\section*{Top-of-the-barrier charge of a multi-subband nanowire in closed form}

\subsection*{1. Premises and conventions}

An $n$-channel nanowire transistor has an energy barrier between source and drain. The charge is evaluated at the top of this barrier. Let $q>0$ be the elementary charge, $N$ the number of electrons per unit length, and $U$ the electron potential energy at the barrier top. Capacitances are per unit length.

\begin{enumerate}
\item The source is grounded and its Fermi level is the zero of energy: $\mu_S=0$, $\mu_D=-qV_D$, with $V_D\ge 0$.
\item Transport is ballistic. At the barrier top, states with $k>0$ are filled from the source and states with $k<0$ from the drain.
\item $U$ shifts all subbands rigidly. Subband $i$ has the energy $U+E_i+\hbar^2k^2/(2m_i)$, with $E_i$ independent of bias. Its valley degeneracy is $g_i$ and its spin degeneracy is 2.
\item Occupation follows Boltzmann statistics. Section 6 bounds the resulting error.
\item The barrier top couples to gate, drain and source through constant capacitances $C_G$, $C_D$, $C_S$, with
\begin{equation}
C_\Sigma=C_G+C_D+C_S,\qquad \alpha_j=C_j/C_\Sigma .
\end{equation}
\end{enumerate}

\subsection*{2. Electrostatics}

Let $\psi=-U/q$ be the potential of the barrier top, $\phi_j$ the constant built-in offset of electrode $j$, and $N_r$ a constant reference density at which the node is neutral. The node charge equals the sum of the capacitor charges:
\begin{equation}
\sum_j C_j(\psi-V_j+\phi_j)=-q(N-N_r).
\end{equation}
Solve for $\psi$ and multiply by $-q$:
\begin{equation}
U=q\sum_j\alpha_j\phi_j-q\sum_j\alpha_jV_j+\frac{q^2(N-N_r)}{C_\Sigma}.
\end{equation}
The terms that depend on neither bias nor $N$ are collected in one constant,
\begin{equation}
U_0=q\sum_j\alpha_j\phi_j-\frac{q^2N_r}{C_\Sigma}.
\end{equation}
With $V_S=0$ this gives
\begin{equation}
U=U_L+\frac{q^2N}{C_\Sigma},\qquad
U_L=U_0-q(\alpha_GV_G+\alpha_DV_D).
\label{eq:elec}
\end{equation}
$U_L$ is the barrier obtained from the electrodes at $N=0$. The reference density sits inside $U_0$, so it need not be small. The last term is positive: electrons at the barrier top raise the barrier.

\subsection*{3. Charge of all subbands}

For subband $i$, the states with $k>0$ contribute
\begin{equation}
N_i^{+}=2g_i\int_0^\infty\frac{dk}{2\pi}\,
\exp\!\left[-\frac{U+E_i+\hbar^2k^2/(2m_i)}{k_BT}\right].
\end{equation}
The Gaussian integral over the half line is
\begin{equation}
\int_0^\infty e^{-\hbar^2k^2/(2m_ik_BT)}\,dk=\frac{\sqrt{2\pi m_ik_BT}}{2\hbar},
\end{equation}
hence
\begin{equation}
N_i^{+}=\frac{g_i}{\hbar}\sqrt{\frac{m_ik_BT}{2\pi}}\;e^{-E_i/k_BT}\,e^{-U/k_BT}.
\end{equation}
The states with $k<0$ give the same integral with energies measured from $\mu_D$. Their contribution is $N_i^-=N_i^+e^{-qV_D/k_BT}$. Summing over directions and subbands,
\begin{equation}
N=A\,e^{-U/k_BT},
\label{eq:boltz}
\end{equation}
\begin{equation}
A=\left(1+e^{-qV_D/k_BT}\right)\sum_i\frac{g_i}{\hbar}
\sqrt{\frac{m_ik_BT}{2\pi}}\;e^{-E_i/k_BT}.
\label{eq:A}
\end{equation}
Each subband carries the same factor $e^{-U/k_BT}$, because $U$ is a rigid shift. The whole subband ladder therefore enters through the single number $A$, which is independent of $U$ and $V_G$.

The share of subband $i$ in the charge, $p_i=N_i/N$, contains neither $U$ nor $V_D$, since both factors cancel in the ratio. Define the participation number
\begin{equation}
P=\frac{1}{\sum_ip_i^2}.
\end{equation}
If $K$ subbands hold equal shares $1/K$, then $P=K$. $P$ thus counts the populated subbands, weighted by their shares.

\subsection*{4. Solution of the feedback equation}

Insert \eqref{eq:elec} into \eqref{eq:boltz}:
\begin{equation}
N=A\,e^{-U_L/k_BT}\exp\!\left(-\frac{q^2N}{C_\Sigma k_BT}\right).
\end{equation}
Introduce the dimensionless charge and drive
\begin{equation}
w=\frac{q^2N}{C_\Sigma k_BT},\qquad
a=\frac{q^2A}{C_\Sigma k_BT},\qquad
z=a\,e^{-U_L/k_BT}.
\end{equation}
Multiplication of the feedback equation by $q^2/(C_\Sigma k_BT)$ gives $w=z\,e^{-w}$, that is,
\begin{equation}
w\,e^{w}=z .
\label{eq:wew}
\end{equation}

\textbf{Branch.} Here $z>0$, so a real solution must have $w>0$. On $w\ge0$ the derivative of $we^w$ is $(1+w)e^w>0$, and $we^w$ rises from 0 without bound. There is one real solution, and it lies on the principal branch $W_0$ of the Lambert function, defined for $z\ge0$ by $W_0(z)e^{W_0(z)}=z$ with $W_0(z)\ge0$. Therefore
\begin{equation}
\boxed{\;N=\frac{C_\Sigma k_BT}{q^2}\,
W_0\!\left[\frac{q^2A}{C_\Sigma k_BT}\,e^{-U_L/k_BT}\right]\;}
\label{eq:main}
\end{equation}
and, from \eqref{eq:elec},
\begin{equation}
U=U_L+k_BT\,W_0(z).
\label{eq:U}
\end{equation}

\textbf{Back-substitution.} With \eqref{eq:U} and $e^{-w}=w/z$,
\begin{equation}
A\,e^{-U/k_BT}=A\,e^{-U_L/k_BT}\,\frac{w}{z}
=\frac{A}{a}\,w=\frac{C_\Sigma k_BT}{q^2}\,w=N .
\end{equation}
Both starting equations are satisfied.

\subsection*{5. Consequences}

\textbf{Weak drive.} Without feedback the density would be $A e^{-U_L/k_BT}$. Feedback multiplies it by $e^{-w}$. Since $w=ze^{-w}\le z$,
\begin{equation}
1-z\le e^{-z}\le\frac{N}{A\,e^{-U_L/k_BT}}=e^{-w}\le1 .
\end{equation}
For $z\to0$ the charge becomes $Ae^{-U_L/k_BT}$, which is exponential in $V_G$.

\textbf{Gate response.} At fixed $V_D$, the logarithm of \eqref{eq:wew} is $w+\ln w=\ln z$. Differentiation gives
\begin{equation}
\left(1+\frac1w\right)\frac{dw}{dV_G}=\frac{q\alpha_G}{k_BT}.
\end{equation}
With $N=C_\Sigma k_BT\,w/q^2$ and $\alpha_GC_\Sigma=C_G$,
\begin{equation}
q\frac{dN}{dV_G}=C_G\,\frac{w}{1+w},\qquad
\frac{dU}{dV_G}=-\frac{q\alpha_G}{1+w}.
\label{eq:resp}
\end{equation}
For $w\to\infty$, within the Boltzmann model, $q\,dN/dV_G$ tends to $C_G$ and $dU/dV_G$ tends to zero. The gate voltage per decade of charge follows from $d\ln N/dV_G=q\alpha_G/[k_BT(1+w)]$:
\begin{equation}
s_N=\frac{dV_G}{d\log_{10}N}=\frac{k_BT\ln 10}{q\alpha_G}\,(1+w).
\end{equation}

\textbf{Threshold.} Define threshold by $w=1$, where the response in \eqref{eq:resp} is half of $C_G$. There $N=C_\Sigma k_BT/q^2$ and $z=e$, so $U_L=k_BT(\ln a-1)$. Solving \eqref{eq:elec} for the gate voltage,
\begin{equation}
V_{th}=\frac{1}{\alpha_G}\left[\frac{U_0}{q}-\alpha_DV_D
-\frac{k_BT}{q}\left(\ln a-1\right)\right].
\label{eq:vth}
\end{equation}
Since $\ln z=1+q\alpha_G(V_G-V_{th})/k_BT$, the charge law also reads
\begin{equation}
V_G-V_{th}=\frac{k_BT}{q\alpha_G}\left(w-1+\ln w\right).
\end{equation}

\textbf{Drain bias.} $V_D$ enters \eqref{eq:vth} directly and through $a\propto1+e^{-qV_D/k_BT}$. Subtracting the value at $V_D=0$,
\begin{equation}
V_{th}(V_D)-V_{th}(0)=\frac{1}{\alpha_G}\left[-\alpha_DV_D
+\frac{k_BT}{q}\ln\frac{2}{1+e^{-qV_D/k_BT}}\right].
\label{eq:dvth}
\end{equation}
The first term is the capacitive lowering of the barrier. The second has the opposite sign: the drain ceases to fill the states with $k<0$.

\subsection*{6. Bound on the Boltzmann error}

Let $x$ be the energy of a state above the Fermi level that fills it, in units of $k_BT$. The Fermi--Dirac occupation is $e^{-x}/(1+e^{-x})$. Because $1-y\le1/(1+y)\le1$ for $y\ge0$,
\begin{equation}
(1-e^{-x})\,e^{-x}\le\frac{1}{1+e^{x}}\le e^{-x}.
\end{equation}
Let $E_{\min}$ be the lowest $E_i$, and let $N$ and $U$ denote the solution \eqref{eq:main}, \eqref{eq:U}. With $\mu_D\le\mu_S=0$, each state has $e^{-x}\le\delta$, where
\begin{equation}
\delta=e^{-(U+E_{\min})/k_BT}.
\end{equation}
At this $U$, the Fermi--Dirac density $N_F(U)$ therefore obeys $(1-\delta)N\le N_F(U)\le N$.

The bound carries over to the self-consistent Fermi--Dirac density $N_F^*$. Assume $\delta<1$ and consider
\begin{equation}
h(n)=n-N_F\!\left(U_L+\frac{q^2n}{C_\Sigma}\right).
\end{equation}
It increases with $n$, since $N_F$ falls with rising barrier, and its zero is $N_F^*$. At $n=N$ the barrier is $U$, so $h(N)\ge0$. At $n=(1-\delta)N$ the barrier is lower than $U$, so $N_F$ is at least $N_F(U)\ge(1-\delta)N$, and $h\le0$. Hence
\begin{equation}
(1-\delta)N\le N_F^*\le N .
\label{eq:bound}
\end{equation}

\subsection*{7. Illustration: a wide model nanowire near threshold}

\textbf{Model.} A semiconductor wire of square cross section with side $d=15$~nm is held at $T=300$~K. Its walls are hard. The model has three pairs of ellipsoidal valleys with assumed masses $m_l=0.9\,m_e$ and $m_t=0.2\,m_e$, where $m_e$ is the free-electron mass. One pair has transport mass $m_l$ and both confinement masses $m_t$. The other two pairs have transport mass $m_t$ and confinement masses $m_l$ and $m_t$. Each pair gives $g_i=2$.

The assumed capacitances are $C_G=60\,\varepsilon_0$ and $C_D=C_S=2\,\varepsilon_0$. The assumed barrier constant is $U_0=0.3$~eV. The bias is $V_G=0.24$~V and $V_D=0.5$~V. All results below belong to this model.

\textbf{Subband sum.} For confinement masses $m_y,m_z$ and quantum numbers $r,s=1,2,\dots$,
\begin{equation}
E_{rs}=\frac{\hbar^2\pi^2}{2d^2}\left(\frac{r^2}{m_y}+\frac{s^2}{m_z}\right).
\end{equation}
The Boltzmann factor is a product, so the double sum factorises into single sums:
\begin{equation}
S_b=\sum_{n=1}^{\infty}e^{-\epsilon_bn^2},\qquad
\epsilon_b=\frac{\hbar^2\pi^2}{2m_bd^2k_BT},\qquad b=l,t .
\end{equation}
Equation \eqref{eq:A} becomes
\begin{equation}
A=\frac{1+e^{-qV_D/k_BT}}{\hbar}\left[
\sqrt{\frac{2m_lk_BT}{\pi}}\,S_t^2
+2\sqrt{\frac{2m_tk_BT}{\pi}}\,S_lS_t\right].
\end{equation}
The sums are cut after $n=20$. Comparison with the integral bounds each remainder by $e^{-20^2\epsilon_b}/(40\,\epsilon_b)$. The values are $\epsilon_l=0.0718$, $\epsilon_t=0.323$, $S_l=2.81$, $S_t=1.06$ and $A=1.73$~nm$^{-1}$.

Let $S_b'$ be the same sum with $\epsilon_b$ doubled. Squaring the individual subband terms before summation gives
\begin{equation}
P=\frac{\left(\sqrt{m_l}\,S_t^2+2\sqrt{m_t}\,S_lS_t\right)^2}
{m_l\,S_t'^2+2m_t\,S_l'S_t'}=18.0 .
\end{equation}
Each subband of a valley pair is counted once. Many subbands share the charge.

\textbf{Charge.} The steps of the evaluation are:
\begin{center}
\begin{tabular}{ll}
electrode barrier $U_L$ & 59.4 meV\\
charge unit $C_\Sigma k_BT/q^2$ & 0.0914 nm$^{-1}$\\
drive $z$ & 1.90\\
$w=W_0(z)$ & 0.830\\
density $N$ & 0.0759 nm$^{-1}$\\
barrier $U$ & 80.8 meV\\
threshold $V_{th}$ & 0.250 V\\
gate voltage per decade of charge $s_N$ & 116 mV
\end{tabular}
\end{center}

Since $w<1$, the wire is biased below threshold, by 9.84~mV. Omitting the feedback would overestimate the density by the factor $e^w=2.29$.

The electron density $N$ at the barrier top is plotted against the gate voltage $V_G$ for this Boltzmann model, with and without feedback, at fixed $V_D=0.5$ V, $T=300$ K and $d=15$ nm. Well below threshold the two curves merge into the same exponential. Around $V_{th}$ the feedback bends the charge law away from it, and the overestimate made by omitting feedback keeps growing with $V_G$.

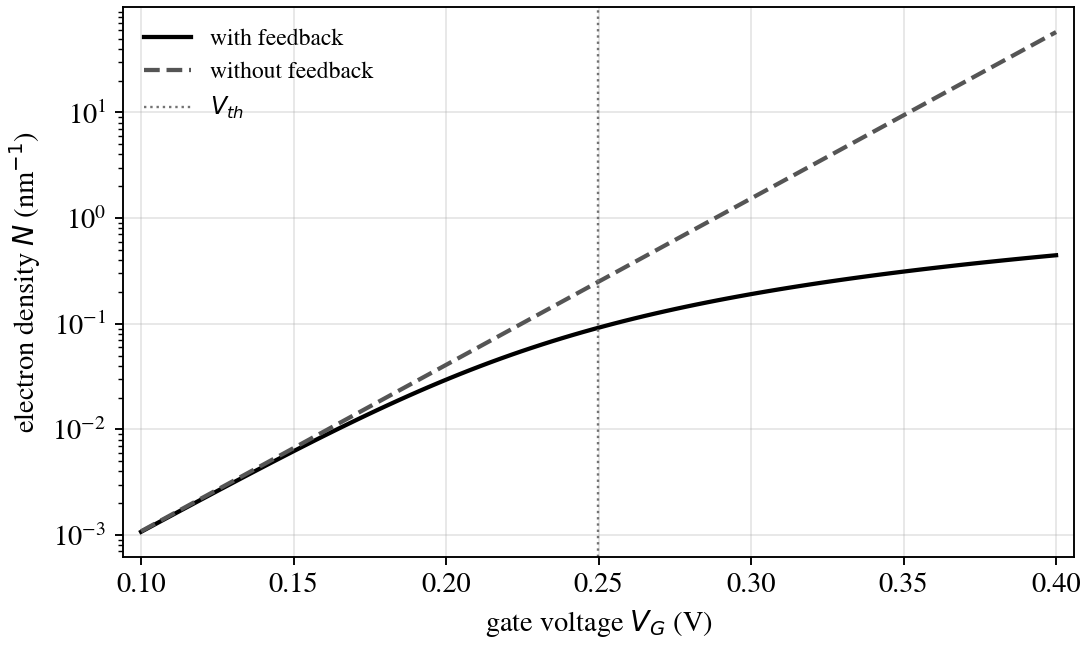

The drain bias shifts the threshold, by \eqref{eq:dvth}, by 2.45~mV relative to $V_D=0$. The shift is positive: at this bias the loss of drain-filled states outweighs the capacitive lowering.

The lowest subband belongs to the pairs with confinement masses $m_l$ and $m_t$, so $E_{\min}=k_BT(\epsilon_l+\epsilon_t)$ and $\delta=0.0296$. By \eqref{eq:bound}, the self-consistent Fermi--Dirac density of the same model lies between 0.0736 and 0.0759~nm$^{-1}$.